# Why does a dopant marker tail decay more slowly than $e^{-x/L}$ after several migration events?

**Question.** A thin boron marker in a silicon-germanium layer is annealed at 750 °C until $gt=$ 0.5. Here $g$ is the rate at which a substitutional atom starts a migration event, and $L$ is the decay length of the profile left by one event. For the far tail I have

$$\ln C\simeq-\frac xL+\sqrt{\frac{2gtx}{L}}-\frac{3gt}{4}.$$

Is there a minimal model that gives the square root and the $3/4$ in closed form? And how much longer than $L$ is the decay length I would read from the slope?

---

**Answer.** Two independent streams of one-way hops are enough. The forward stream gives the square root. The backward stream completes the $3/4$.

## The model

A substitutional atom forms a mobile dopant-defect pair at rate $g$. The pair diffuses with diffusivity $D_m$ and returns its atom to a substitutional site at rate $r$. Atoms move independently, and $g$, $r$ and $D_m$ are uniform and constant. The marker starts as a substitutional sheet of dose $Q$ (atoms per area) at $x=0$ in an unbounded layer.

Averaging the diffusion Gaussian over the exponentially distributed pair lifetime gives the displacement density of one event:

$$\int_0^\infty re^{-rs}\frac{e^{-x^2/4D_ms}}{\sqrt{4\pi D_ms}}\,ds=\frac{e^{-|x|/L}}{2L},\qquad L=\sqrt{D_m/r}.$$

Let $rt\to\infty$ at fixed $L$, $gt$ and $x/L$. Events then take no time, and their number is Poisson distributed with mean $gt$. The far-tail limit $x/L\to\infty$ is taken after this one.

Each event is a hop to the right or to the left with probability $1/2$, and its length is exponentially distributed with mean $L$. Right and left hops therefore form two independent Poisson streams, each with mean number

$$m=\frac{gt}{2}.$$

## Forward stream: closed form

Write $\xi=x/L$. The sum of $n$ forward hops has density $\xi^{n-1}e^{-\xi}/(n-1)!$ in $\xi$. Summing over $n\ge1$ with Poisson weights gives

$$F(\xi)=e^{-m-\xi}h(\xi),\qquad h(\xi)=\sum_{n\ge1}\frac{m^n\xi^{n-1}}{n!\,(n-1)!}=\sqrt{\frac m\xi}\,I_1\!\left(2\sqrt{m\xi}\right),$$

where $I_\nu$ is the modified Bessel function. Its argument is $2\sqrt{m\xi}=\sqrt{2gtx/L}$, and $I_1(z)\simeq e^z/\sqrt{2\pi z}$ at large $z$. That is the square root in the logarithm.

The slope also has a closed form. Since $h'(\xi)=(m/\xi)\,I_2(2\sqrt{m\xi})$,

$$-\frac{d\ln F}{d\xi}=1-\sqrt{\frac{gtL}{2x}}\;\frac{I_2(z)}{I_1(z)},\qquad z=\sqrt{\frac{2gtx}{L}}.$$

## Backward stream: the rest of the 3/4

To end at $x>0$, an atom that has moved back by $yL$ must have moved forward by $x+yL$. Adding the case of no backward hop, the full profile is

$$C(x)=\frac QL\,e^{-gt-\xi}B(\xi),\qquad B(\xi)=h(\xi)+\int_0^\infty e^{-2y}h(\xi+y)h(y)\,dy.$$

Because $0<I_2<I_1$, we have $0<h'/h<\sqrt{m/\xi}$. Integrating this bound gives

$$1\le\frac{h(\xi+y)}{h(\xi)}\le e^{2\sqrt{m(\xi+y)}-2\sqrt{m\xi}}\le e^{2\sqrt{my}}.$$

The middle expression tends to 1 as $\xi\to\infty$ at fixed $y$. The last one keeps the integrand below an integrable function, so the limit may be taken inside the integral:

$$\frac{B(\xi)}{h(\xi)}\to1+\int_0^\infty e^{-2y}h(y)\,dy=\sum_{n\ge0}\frac{(m/2)^n}{n!}=e^{gt/4}.$$

The constant in the exponent is therefore $-gt+gt/4=-3gt/4$. With the large-$z$ form of $I_1$, for fixed $gt>0$ and $x/L\to\infty$,

$$\ln\frac{LC}{Q}=-\frac xL+\sqrt{\frac{2gtx}{L}}-\frac{3gt}{4}-\frac34\ln\frac xL+\frac14\ln\frac{gt}{2}-\ln(2\sqrt\pi)+o(1).$$

The first three terms are your expression. The next three are the logarithm of an algebraic prefactor.

## The apparent decay length

Define $\lambda=-(d\ln C/dx)^{-1}$. Differentiating the full profile gives

$$\frac L\lambda=1-\frac{B'(\xi)}{B(\xi)},\qquad B'(\xi)=h'(\xi)+\int_0^\infty e^{-2y}h'(\xi+y)h(y)\,dy.$$

The ratio $B'/B$ is a weighted average of $h'/h$ over positions at or beyond $\xi$. It is positive and smaller than $\sqrt{m/\xi}$, and its ratio to $\sqrt{m/\xi}$ tends to 1. Hence

$$\frac{\lambda}{L}\simeq\frac{1}{1-\sqrt{gtL/(2x)}}.$$

So $\lambda$ is $L$ *multiplied by* this factor. For $x/L>gt/2$ the exact $\lambda$ lies between $L$ and this estimate.

In the forward stream, $I_2/I_1\simeq1-3/(2z)$ gives the next term:

$$-\frac{d\ln F}{d\xi}\simeq1-\sqrt{\frac{gtL}{2x}}+\frac{3L}{4x}.$$

The last term is small beside the square root when $x/L\gg1/(gt)$. The square root is small beside 1 when $x/L\gg gt$.

## Numbers for your anneal

Take $gt=$ 0.5 and an assumed $L=$ 5 nm. The temperature does not enter separately once $gt$ and $L$ are set. These are results of the model, not measured properties of boron in silicon-germanium.

Decay-length factor $\lambda/L$:

| $x$ (nm) | $x/L$ | forward stream | both streams | asymptotic factor |
|---|---|---|---|---|
| 25 | 5 | 1.117 | 1.117 | 1.288 |
| 100 | 20 | 1.084 | 1.083 | 1.126 |
| 400 | 80 | 1.049 | 1.049 | 1.059 |

Logarithm of the full profile, $\ln(LC/Q)$:

| $x/L$ | exact | first three terms | with algebraic prefactor |
|---|---|---|---|
| 5 | -6.18 | -3.14 | -5.96 |
| 20 | -19.85 | -15.90 | -19.76 |
| 80 | -76.37 | -71.43 | -76.33 |

At 100 nm the slope of the full profile gives $\lambda=$ 5.42 nm, while the asymptotic factor gives 5.63 nm. The gap between the last two columns of the first table narrows with depth, as the limit requires. In the second table, the expression with the prefactor also closes in on the exact logarithm.

Depth $x$ is varied in the figure at fixed $gt=$ 0.5 and $L=$ 5 nm, and $\lambda/L$ is plotted for the full profile and for the asymptotic factor. Both curves fall towards 1 with depth. The asymptotic factor lies above the full result throughout, by much more at shallow depths than in the far tail.

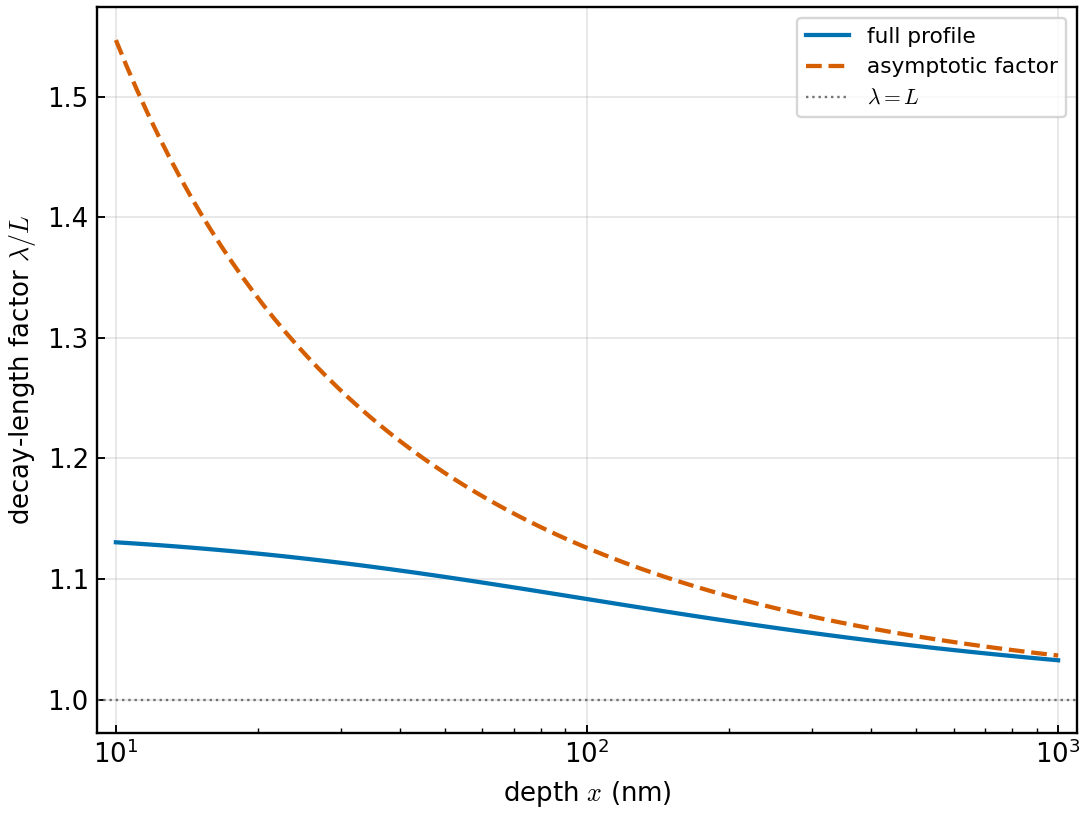

To extract $L$ from a measured slope under these premises, use the expression with $B'/B$ at finite depth. Its leading far-tail form is the square-root factor.